# Two transistors in series: how does the current respond?

**Student:** My current source is two identical long silicon nMOS transistors in series, with one gate voltage and one body for both. If I change one thing in it, can I tell what the current does without solving the circuit again?

**Lecturer:** Yes, once we have shown that the pair acts as one transistor. Call the lower device 1 and the upper device 2. The lower source and the common body are at zero, the middle node is at $V_M$, the top drain is at $V_D>0$, and both gates are at $V_G$. The current $I$ counts positive into the top drain. Let $V(x)$ be the electron quasi-Fermi potential at distance $x$ from a device's source, equal to the terminal voltage at each channel end. Let $Q>0$ be the magnitude of the mobile charge per unit area.

Our premises are these:

- The state is steady and the temperature uniform.
- The gradual-channel approximation holds along each channel, whose length is independent of bias. Thus $Q$ is fixed by the local $V$ and the gate and body voltages.
- The mobility $\mu$ may depend on those same voltages, but not on the lateral field.
- Both devices have the same functions $Q$ and $\mu$.
- No current flows to gate or body, and the link between the devices has no resistance.

Drift and diffusion together give, for a channel of width $W$,

$$I=W\mu Q\,\frac{dV}{dx}.\tag{1}$$

Define $H(V)=\int_V^{V_*}\mu Q\,dV'$, with any fixed upper limit $V_*$. Since $I$ is constant along the path, integrating (1) over each device gives

$$I\,\frac{L_1}{W_1}=H(0)-H(V_M),\qquad I\,\frac{L_2}{W_2}=H(V_M)-H(V_D).\tag{2}$$

Add the two, and the middle node drops out:

$$I=\frac{H(0)-H(V_D)}{L_1/W_1+L_2/W_2}.\tag{3}$$

For equal widths this is the current of one transistor of length $L_1+L_2$. Read the numerator as the area under the curve $\mu Q(V)$ between $0$ and $V_D$.

**Student:** The upper source sits above the body. Where did its body effect go? And why should this survive in weak inversion?

**Lecturer:** The body effect is inside $Q(V)$, because $V$ is measured from the body. With equal widths, the upper device starts with the charge $Q(V_M)$, and so does the part of the single long channel beyond $x=L_1$. As for the region, we never specified the shape of $Q(V)$, so (3) covers weak, moderate and strong inversion alike.

**Student:** Doesn't the upper device act as a cascode and improve on the long transistor's output resistance?

**Lecturer:** Equation (3) holds at every $V_D$, so its derivative does too. For equal widths, $\partial I/\partial V_D=W\mu Q(V_D)/(L_1+L_2)$, the same as for the long transistor.

## A model for the sizes

**Student:** I want numbers, and those need a definite $Q(V)$.

**Lecturer:** Take a constant mobility and define a model charge by

$$Q=2nC_{ox}U_T\,q,\qquad 2q+\ln q=\frac{V_G-V_T+(n-1)V_B-nV}{nU_T}.\tag{4}$$

Here $U_T=k_BT/e$ is the thermal voltage, $C_{ox}$ the oxide capacitance per area, $V_T$ the threshold parameter and $n>1$ a constant slope factor. The body voltage $V_B$ is zero for now. From (4), $dV=-U_T(2+1/q)\,dq$, so with $V_*\to\infty$

$$H=I_0\,i,\qquad i=q^2+q,\qquad I_0=2n\mu C_{ox}U_T^2.\tag{5}$$

Subscripts $S$, $M$ and $D$ mark the bottom, middle and top. Weak inversion means $q_S\ll1$, strong inversion $q_S\gg1$, and saturation $q_D\ll q_S$. For two unit devices of width $W$ and length $L$, equations (2) and (4) give

$$i_M=\frac{i_S+i_D}{2},\qquad \frac{V_M}{U_T}=2(q_S-q_M)+\ln\frac{q_S}{q_M}.\tag{6}$$

In saturation the weak limit is $q_M=q_S/2$ with $V_M=U_T\ln2$. The strong limit is $q_M=q_S/\sqrt2$ with $V_M=(2-\sqrt2)\,q_SU_T$.

We assume a mobility of 300 cm²/(V s), an oxide capacitance of 0.005 F/m², a slope factor of 1.3 and a threshold of 0.45 V, so all numbers belong to this model. Each unit is 2 µm wide and 10 µm long, the temperature is 300 K, and $V_D$ is 1.5 V. At the three gate voltages below, $q_D$ is less than a millionth of $q_S$. A value marked "solved" comes from equating the two device currents and finding $V_M$ numerically.

| Inversion | $V_G$ (V) | $q_S$ | $q_M$ | $V_M$ (mV) | Pair, solved (nA) | One device of length $2L$ (nA) |
|---|---|---|---|---|---|---|
| weak | 0.25 | 0.00259 | 0.00130 | 18.0 | 0.0677 | 0.0677 |
| moderate | 0.5 | 0.834 | 0.508 | 29.7 | 39.9 | 39.9 |
| strong | 1.2 | 10.0 | 6.94 | 168 | 2870 | 2870 |

Each change below starts from this circuit.

## First change: one length or one width

**Student:** Double the length of one device. Shouldn't it matter which, given that the upper one is saturated?

**Lecturer:** The area in (3) is untouched, and the denominator goes from $2L/W$ to $3L/W$ either way. The current falls to $2/3$ of its value in every region. Doubling either width makes the denominator $3L/(2W)$, so the current rises to $4/3$.

Your choice shows up in the middle node. Lengthen the upper device, and the unchanged lower one must carry less current, so $V_M$ falls. Lengthen the lower device, and the unchanged upper one must carry less, so $V_M$ rises.

At the strong-inversion bias, doubling the upper length moves $V_M$ from 168 mV to 105 mV, with a solved current ratio of 0.6667. Doubling the lower length moves it to 244 mV, with a ratio of 0.6667.

## Second change: one threshold

**Student:** Now raise one threshold. That breaks your premise of equal charge functions, so what use is the result?

**Lecturer:** We can still add the two integrals of (1), each with its own charge:

$$\frac{2L}{W}\,I=\int_0^{V_M}\mu Q_1\,dV+\int_{V_M}^{V_D}\mu Q_2\,dV.\tag{7}$$

A higher threshold lowers the charge in one part of the area, so the current falls. The node moves too, but moving the boundary by $\delta V_M$ changes the sum by $\mu(Q_1-Q_2)\,\delta V_M$. That is a product of two small changes, so to first order we may keep $V_M$ fixed.

By (4), $\partial Q/\partial V_T=(1/n)\,\partial Q/\partial V$. The change in each integral is therefore a difference of end charges, and dividing by the original area gives

$$\frac{\delta I}{I}=-\frac{(q_S-q_M)\,\delta V_{T1}+(q_M-q_D)\,\delta V_{T2}}{nU_T\,(i_S-i_D)}.\tag{8}$$

**Student:** Surely the lower threshold counts for more? That device has the full gate-to-source voltage.

**Lecturer:** Compare the two weights. The equal currents in (6) mean $i_S-i_M=i_M-i_D$, which factorises as

$$(q_S-q_M)(q_S+q_M+1)=(q_M-q_D)(q_M+q_D+1).$$

The ratio of the upper weight to the lower is then

$$\frac{q_M-q_D}{q_S-q_M}=\frac{q_S+q_M+1}{q_M+q_D+1}>1,\tag{9}$$

because $q_S>q_D$. The upper threshold counts for more, since more of the fall in channel charge takes place in the upper device. The ratio tends to $1$ in weak inversion and to $1+\sqrt2$ in saturated strong inversion.

Here is the current change in percent when one threshold rises by 5 mV:

| Inversion | Lower, from (8) | Lower, solved | Upper, from (8) | Upper, solved |
|---|---|---|---|---|
| weak | −7.41 | −7.40 | −7.43 | −7.42 |
| moderate | −3.18 | −3.25 | −4.93 | −4.93 |
| strong | −0.415 | −0.417 | −0.937 | −0.937 |

**Student:** Is there a reason why the position stops mattering in weak inversion?

**Lecturer:** In that limit (4) makes $q$ an exponential. A threshold rise multiplies the device's whole charge curve by $\exp(-\varepsilon)$, where $\varepsilon=\delta V_T/(nU_T)$. In (2) this is equivalent to multiplying its length by $\exp\varepsilon$. Lengths add, so for either device and any size of shift within that limit the current is multiplied by $2/(1+\exp\varepsilon)$. For our shift that is a change of −7.43 percent.

The plot below shows the current change from (8) against $V_G$ when one threshold rises by 5 mV, with $V_D$ held at 1.5 V and the solved values from the table as points. In weak inversion the two curves merge at the limit we just found. Toward strong inversion both losses shrink, but the one from the lower device shrinks sooner, so the upper threshold counts for more.

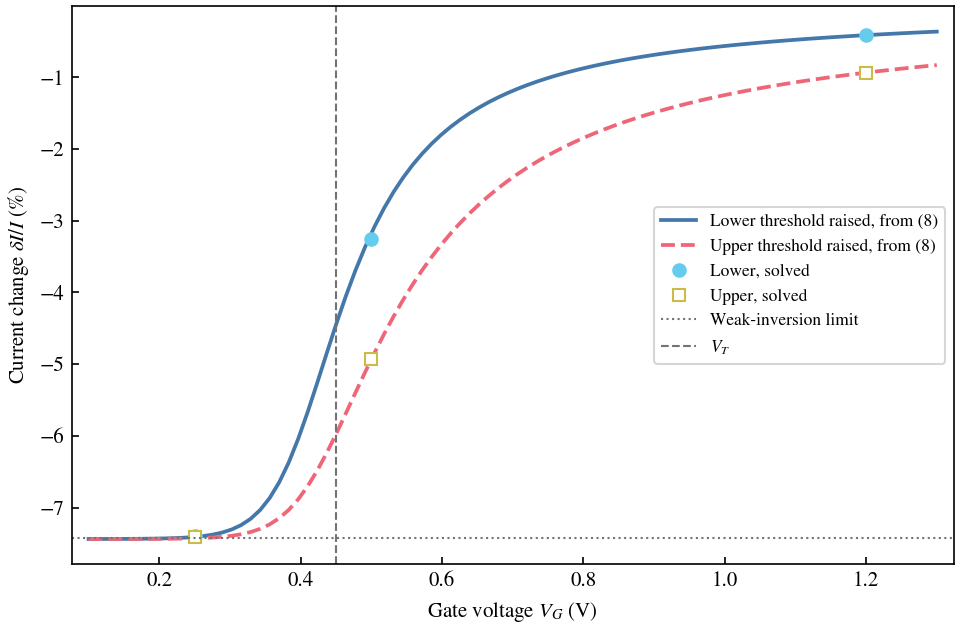

## Third change: resistance in the link

**Student:** Put a resistance $R$ between the two devices. Does the middle node still cancel?

**Lecturer:** Now the lower drain is at $V_M$ and the upper source at $V_M+IR$. The sum of the two integrals misses a strip of width $IR$, so the current falls. To first order in $R$, the strip has height $\mu Q_M$ and area $\mu Q_MIR$. Hence

$$\frac{\delta I}{I}=-\frac{RW\mu Q_M}{2L}=-\frac{RI_0W}{2LU_T}\,q_M.\tag{10}$$

The fractional loss is proportional to $q_M$, so it grows toward strong inversion, whereas the threshold errors in the last table shrink. For a resistance of 2000 Ω the changes in percent are:

| Inversion | From (10) | Solved |
|---|---|---|
| weak | −2.61 × 10⁻⁴ | −2.61 × 10⁻⁴ |
| moderate | −0.102 | −0.102 |
| strong | −1.40 | −1.38 |

**Student:** It is a series circuit. Can't I move the resistor under the lower source and get the same loss?

**Lecturer:** With the body kept at zero, the missing strip then runs from $0$ to $IR$, where the curve is higher. So $q_S$ replaces $q_M$ in (10). In saturation the loss grows by a factor of $2$ in the weak limit and $\sqrt2$ in the strong limit. At our strong-inversion bias the predicted change is −2.02 percent and the solved change is −1.97 percent.

## Fourth change: the upper body

**Student:** Give the upper device its own body and tie that to its source. Both devices then have zero source-to-body voltage. Aren't they better matched than before?

**Lecturer:** Additivity needs equal charge at equal channel potential, and you have just removed that. Setting $V_B=V_M$ in (4) for the upper device is equivalent to a threshold change $\delta V_{T2}=-(n-1)V_M$. Its charge rises at every $V$, so by (7) the current rises. Inserting this shift in (8), with the original $V_M$, gives the estimate

$$\frac{\delta I}{I}=\frac{n-1}{n}\,\frac{V_M}{U_T}\,\frac{q_M-q_D}{i_S-i_D},\tag{11}$$

to first order in $(n-1)/n$. The saturated limits of (6) turn this into

$$\frac{n-1}{n}\,\frac{\ln2}{2}\quad\text{(weak)},\qquad \frac{n-1}{n}\,(\sqrt2-1)\quad\text{(strong)},$$

which are 8.00 and 9.56 percent for our slope factor. The two are close because, toward strong inversion, the threshold sensitivity falls as $1/q_S$ while the shift grows as $q_S$. At our three biases the changes in percent are:

| Inversion | From (11) | Solved |
|---|---|---|
| weak | 8.00 | 9.08 |
| moderate | 8.81 | 9.98 |
| strong | 9.45 | 10.7 |

**Student:** Your estimate is low in all three rows. What did you leave out?

**Lecturer:** The shift depends on the node voltage. The unchanged lower device carries more current, so $V_M$ rises, and that lowers the upper device's equivalent threshold further. At the strong-inversion bias $V_M$ goes from 168 mV to 191 mV. Put the solved node voltages into the factor $V_M/U_T$ of (11), keeping the original charges, and the three rows become 9.10, 10.0 and 10.7 percent, each within one part in a hundred of the solved change.